The virtual-interface equation for growth on an unknown stack

Student: The claim is that the complex reflectance of a growing film obeys an equation in which the buried stack does not appear. But the light passes through the film and comes back from whatever lies beneath it. How can the stack drop out?

Lecturer: It drops out of the differential equation and stays in the initial value. We shall show that everything below a chosen plane acts on the light above it through one complex number, and that the present reflectance fixes that number. There are five premises.

P1. A monochromatic plane wave of vacuum wavelength λ arrives from vacuum at normal incidence. The time factor is exp(−iωt), and k = ω/c = 2π/λ.

P2. Every medium is linear, local, isotropic, nonmagnetic and laterally uniform. The boundaries are parallel planes that carry no sheet current, and all waves add coherently.

P3. The growing film is homogeneous, with index N = n + iκ, where n > 0 and κ ≥ 0. Its relative permittivity is N².

P4. The buried stack has any piecewise continuous permittivity profile whose imaginary part is not negative. At a finite depth it ends in a homogeneous half-space, whose index Ns has a positive real part and which carries a downgoing wave and no upgoing one.

P5. Growth adds material at the top and changes nothing already in place. At each thickness the field is the stationary field of the structure as it then stands.

Student: You have not said what the complex reflectance is. Its phase means nothing until you name a reference plane, and your surface moves.

Lecturer: Let z point down into the sample. Choose any plane in the film already grown, or its lower boundary, and call it z = 0. This is the virtual interface, virtual because the index need not change there. The surface lies at z = −d, so growth increases d. The complex reflectance r is the reflected electric field divided by the incident one, both measured along the same x axis and both taken at the current surface. The reflected fraction of the power is |r|².

Now take the electric field E(z) along x and the magnetic field H(z) along y. With our time factor, the curl equations of Maxwell read dE/dz = iωμ₀H and dH/dz = iωε₀ε(z)E, where ε(z) is the relative permittivity at depth z. Put h = μ₀cH, which has the unit of E. Then

dE/dz = ikh,   dh/dz = ikε(z)E.   (1)

By P2, both E and h are continuous at every boundary. Inside the film ε(z) = N², and the general solution is

E = A exp(ikNz) + B exp(−ikNz),
h = N[A exp(ikNz) − B exp(−ikNz)].   (2)

The A wave travels down and the B wave travels up.

Student: Then B contains the whole stack. It also depends on d, because the surface sends light back down again and again.

Lecturer: A and B each depend on d, but their ratio does not. Start at the bottom. By P4 the field in the final half-space is a single wave, fixed by one amplitude C, with h = NsE. Integrate (1) upward from there to z = 0. The equations are linear, so E(0) and h(0) are each C times a coefficient, and the integration has used nothing but the profile below z = 0. Whatever you add above that plane changes C and leaves the two coefficients as they were.

The same holds at any depth. The ratio Y(z) = h/E, called the normalised admittance, is therefore fixed by the material below z.

Student: Unless E vanishes there. A standing wave can have nodes, and you would be dividing by zero.

Lecturer: Energy balance rules that out. The mean downward power flux is Re(Eh*)/(2μ₀c), where the star means complex conjugation. From (1),

d Re(Eh*)/dz = Re[ik|h|² − ikε*|E|²] = −k Im(ε)|E|².   (3)

By P3 and P4 the right side is not positive, so the flux cannot decrease as we move upward. In the final half-space Re(Eh*) = Re(Ns)|E|². This is positive, because C = 0 would make the field vanish everywhere, the incident wave included. Hence Re(Eh*) > 0 at every plane. So E has no zero, and Re Y = Re(Eh*)/|E|² is positive.

At z = 0, equation (2) gives A = E(N + Y)/(2N) and B = E(N − Y)/(2N). Both N and Y have positive real parts, so A is not zero, and we may define

rv = B/A = [N − Y(0)]/[N + Y(0)].   (4)

This is the virtual reflectance. By P5 it stays constant during growth, and it is the one number through which the stack acts.

Student: You have given my ignorance a name. I still do not know rv.

Lecturer: We shall eliminate it. First carry it up to the surface. At z = −d the downgoing wave in (2) has the value a = A exp(−ikNd), and the upgoing wave has the value B exp(ikNd). Their ratio just beneath the surface is

ρ = rv exp(2ikNd).   (5)

Just above the surface the incident field is E₀ and the reflected field is rE₀. In vacuum a downgoing wave has h = E and an upgoing wave has h = −E. Continuity of E and h therefore gives

E₀(1 + r) = a(1 + ρ),   E₀(1 − r) = Na(1 − ρ).   (6)

Divide the second equation by the first, and write η = Y(−d) for the admittance at the surface:

η = (1 − r)/(1 + r) = N(1 − ρ)/(1 + ρ).   (7)

Solving for r gives

r = (1 − η)/(1 + η) = [(1 − N) + (1 + N)ρ]/[(1 + N) + (1 − N)ρ].

Divide the numerator and the denominator by 1 + N:

r = (rb + ρ)/(1 + rb·ρ),   with rb = (1 − N)/(1 + N).   (8)

Setting ρ = 0 shows what rb means. It is the reflectance of a bulk sample, a half-space of the film material.

Student: I saw one reflection at the surface and one from below. Where are the multiple reflections?

Lecturer: They are in the denominator. Equation (8) can be written r = rb + (1 − rb²)ρ/(1 + rb·ρ), and for |rb·ρ| < 1 the geometric series gives

r = rb + (1 − rb²)ρ[1 − rb·ρ + (rb·ρ)² − …].

Each further term has one more round trip ρ and one more reflection at the underside of the surface, whose coefficient is (N − 1)/(N + 1) = −rb. The boundary conditions (6) include all these terms at once.

Now comes the elimination. Multiply (8) by its denominator to get r + rb·rρ = rb + ρ, and collect the terms in ρ:

ρ = (r − rb)/(1 − rb·r).   (9)

The right side contains the present reflectance and the film index, and nothing else.

Student: There is another denominator. Why can 1 − rb·r not vanish?

Lecturer: Because |1 + η|² − |1 − η|² = 4 Re η, which is positive, we have |r| < 1. The same identity with N in place of η gives |rb| < 1. So none of 1 − rb·r, 1 − rb² and 1 + r can vanish.

Now differentiate with respect to d. Since rv and N are constant, (5) gives

dρ/dd = 2ikNρ = (4πiN/λ)ρ.   (10)

The quotient rule applied to (8) gives

dr/dρ = [(1 + rb·ρ) − rb(rb + ρ)]/(1 + rb·ρ)² = (1 − rb²)/(1 + rb·ρ)².

From (9) we have 1 + rb·ρ = (1 − rb²)/(1 − rb·r), and so

dr/dρ = (1 − rb·r)²/(1 − rb²).   (11)

By the chain rule, dr/dd is the product of (10) and (11). Insert (9) for ρ, and one factor of 1 − rb·r cancels:

dr/dd = (4πiN/λ)(r − rb)(1 − rb·r)/(1 − rb²).   (12)

This is the virtual-interface equation. It holds under P1 to P5 at any thickness, since we made no expansion in d or in the strength of any reflection.

Student: I still object. Two different stacks under the same film give different curves r(d), yet you give them the same equation.

Lecturer: They are two solutions of that equation with different initial values. Suppose you know r₁ at thickness d₁. Equation (9) turns it into ρ₁, equation (5) advances ρ₁ to thickness d₂, and (8) turns the result back into a reflectance:

ρ₂ = [(r₁ − rb)/(1 − rb·r₁)] exp[4πiN(d₂ − d₁)/λ],
r₂ = (rb + ρ₂)/(1 + rb·ρ₂).   (13)

This is the integrated form of (12). If two stacks give the same r at one moment, they give the same r throughout the further growth of the same film at that wavelength. Also, (13) contains the added thickness d₂ − d₁ and not the total, so you need not know where the film began.

Student: Which step would I lose if a buried layer changed while the film grew?

Lecturer: Equation (10), which rests on P5. If rv depends on d, differentiating (5) gives the extra term exp(2ikNd) drv/dd. Multiplied by (11), it adds to the right side of (12). The stack may be unknown, but rv has to be constant.

Student: Then convince me of the sign of i. The right side of (12) has two zeros, r = rb and r = 1/rb. Why should the film choose the first?

Lecturer: Write out the exponential in (5):

ρ = rv exp(4πind/λ) exp(−4πκd/λ).

The phase of ρ makes one turn for each added thickness λ/(2n). For κ > 0 its modulus falls by a factor e over the thickness λ/(4πκ). Thus ρ tends to zero and r tends to rb, and a thick absorbing film reflects like its own bulk. With the opposite sign and the same N, any nonzero ρ would grow without bound. By (8), r would then tend to 1/rb, whose modulus exceeds 1, in contradiction with |r| < 1.

If you adopt the time factor exp(+iωt), take the complex conjugate of the whole equation. The index becomes n − iκ and the prefactor becomes −4πiN/λ, and the two changes go together.

Student: Here is a harder case. Let me grow a film of vacuum, N = 1. Then rb = 0 and (12) gives dr/dd = 2ikr. The reflectance changes although I have deposited nothing.

Lecturer: You have moved the reference plane, and 2k is the round-trip phase per unit of displacement. The vacuum waves are E₀ exp[ik(z + d)] and rE₀ exp[−ik(z + d)]. Continued to the fixed plane z = 0, they have the ratio rf = r exp(−2ikd), which is constant in your example.

To treat any N, clear rb out of (12). From its definition,

r − rb = [N(1 + r) − (1 − r)]/(1 + N),
1 − rb·r = [N(1 + r) + (1 − r)]/(1 + N),
1 − rb² = 4N/(1 + N)².

The product of the first two is a difference of squares. The factors (1 + N)² and 4N cancel, leaving

dr/dd = (iπ/λ)[N²(1 + r)² − (1 − r)²].   (14)

Now drf/dd = (dr/dd − 2ikr) exp(−2ikd). Using 2k = 4π/λ and (1 − r)² + 4r = (1 + r)², we find

drf/dd = (iπ/λ)(N² − 1)(1 + r)² exp(−2ikd).

This vanishes for N = 1, as you demanded. It also shows that a phase referred to a fixed plane must be converted to the moving surface before it goes into (12).

Student: Your proof used plane waves in a homogeneous film. If the composition of an alloy drifts during growth, (2) is no longer a solution, and the argument collapses.

Lecturer: Equations (2) and (13) need P3, but the differential equation can be reached without homogeneity. Apply the quotient rule to Y = h/E and use (1):

dY/dz = (E dh/dz − h dE/dz)/E² = ik[ε(z) − Y²].

We showed that Y(z) is fixed by the material below z. By P5, growth therefore extends one function Y(z) upward without altering it, and η is the value of that function at z = −d. The minus sign reverses the derivative:

dη/dd = ik[η² − ε(−d)].   (15)

From r = (1 − η)/(1 + η) we get dr/dη = −2/(1 + η)² = −(1 + r)²/2. Multiply this by (15) and use η(1 + r) = 1 − r. The result is (14), with ε(−d) in place of N². So (12) also holds for a graded film without gain, wherever its profile is continuous, if N and rb are given their values at the current surface.

Student: So far I must know N to predict r. Suppose N is what I want to find.

Lecturer: Equation (14) is linear in N², so it can be solved directly:

N² = η² − (iλ/π)(dr/dd)/(1 + r)²,   with η = (1 − r)/(1 + r).   (16)

Take the square root with n > 0. Comparing (7) with the definition of rb shows that η is the apparent index, the index of the half-space that would give the same r. The derivative term converts it into the index of the material now being added. You need r and its slope, and for the slope you need the thickness scale. If the readings are taken against time t at a known growth rate v, then dr/dd = (dr/dt)/v.

Student: Could I dispense with the phase and use |r|²?

Lecturer: No equation of the same kind exists for |r|², because its slope, 2 Re(r* dr/dd), depends on the phase of r. Take a real N other than 1 and a real s between 0 and 1. For r = s, equation (14) makes dr/dd purely imaginary, and the slope of |r|² is zero. For r = is, it gives the slope (2π/λ)s(N² − 1)(1 − s²), which is not zero. The two states reflect the same power and evolve differently.

Student: And I cannot read off a derivative either. I have readings at separate thicknesses.

Lecturer: Take three readings in the homogeneous film, at d − δ, d and d + δ, and replace dr/dd in (16) by

D = [r(d + δ) − r(d − δ)]/(2δ).

In the Taylor expansion of this difference the even derivatives cancel, leaving D = dr/dd + δ²r‴/6 plus terms of order δ⁴, where r‴ is the third derivative with respect to d. For noise-free readings the error of the estimate is therefore

estimated N² − true N² = −(iλ/π)δ²r‴/[6(1 + r)²] + terms of order δ⁴.   (17)

Halving the step divides the leading term by four.

Student: Then show it on SiGe growing on Si, with a buried layer that the equation is never told about. And produce the readings without using (12) or (13).

Lecturer: Take λ = 500 nm and a model stack whose three indices and buried thickness are assumed round values, so that the results are those of the model. The Si substrate has the assumed index Ns = 4.3 + 0.07i. On it lies a buried SiGe layer of assumed index 4.9 + 0.5i and assumed thickness 30 nm. The growing film is SiGe of another composition, with the assumed index N = 4.6 + 0.2i. We put z = 0 at its lower boundary.

To produce the readings, carry the fields through each layer in turn. For a layer of index M and thickness ℓ, put φ = kMℓ. Evaluating the solution (2) at its two faces gives the fields at the top in terms of E and h at the bottom:

E(top) = E cos φ − i(h/M) sin φ,
h(top) = h cos φ − iME sin φ.   (18)

Start from h = NsE in the substrate, apply (18) to the buried layer and then to the film, and form r = (E − h)/(E + h) at the surface. I shall write the computed complex numbers as pairs (real part, imaginary part).

At d = 20 nm the full stack gives r = (-0.58866, -0.00829). Differentiating the full-stack expression with respect to d gives the slope (-0.000885, 0.006666) nm⁻¹.

Now forget the substrate and the buried layer, and keep that one value of r. The film index gives rb = (-0.64331, -0.01274). Equation (12) then gives dr/dd = (-0.000885, 0.006666) nm⁻¹, the same slope.

Student: That is one point. Does the agreement last as the film grows?

Lecturer: Equation (9) gives ρ = (0.08777, 0.00897) at that point. Its phase turns once every 54.3 nm, and its modulus falls by a factor e in 199 nm. Advancing it with (13), we obtain these values of r.

At d = 40 nm, (13) gives (-0.67706, 0.01706) and the full stack gives (-0.67706, 0.01706).

At d = 90 nm, (13) gives (-0.65559, 0.02096) and the full stack gives (-0.65559, 0.02096).

At d = 300 nm, (13) gives (-0.63687, -0.00174) and the full stack gives (-0.63687, -0.00174).

What does that one reading predict between these thicknesses? The curve shows Re r advanced with (13) from d = 20 nm, at fixed λ = 500 nm and N = 4.6 + 0.2i, and the points are the four values from the full stack. Without using the buried layer or the substrate, the curve passes through all of them, oscillating once every 54.3 nm as absorption draws it toward the bulk value Re rb.

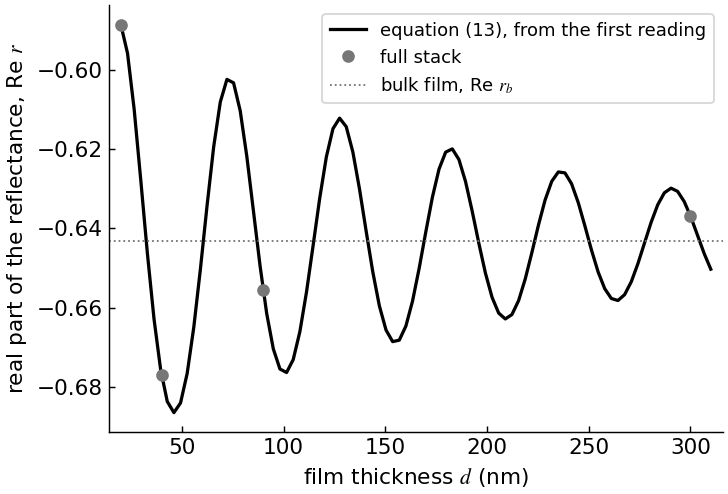

Student: Now forget the film index as well. Can you recover it from the readings around d = 20 nm?

Lecturer: The central reading gives the apparent index η = (3.860, 0.098). Its real part lies below that of each of the three materials, so treating the sample as a half-space would misidentify the film.

Add the two readings at δ = 1 nm on either side, and use D in (16). This gives N = (4.5980, 0.1995), more than a hundred times closer to the assumed index than η is. The error in N² has the modulus 0.0194, and the leading term of (17) predicts 0.0195. Halving the step lowers that error to 0.00487, by a factor of 4.00, and gives N = (4.5995, 0.1999), against the assumed 4.6 + 0.2i. Each estimate used three complex readings, the step and the wavelength, and no index or thickness of the buried stack.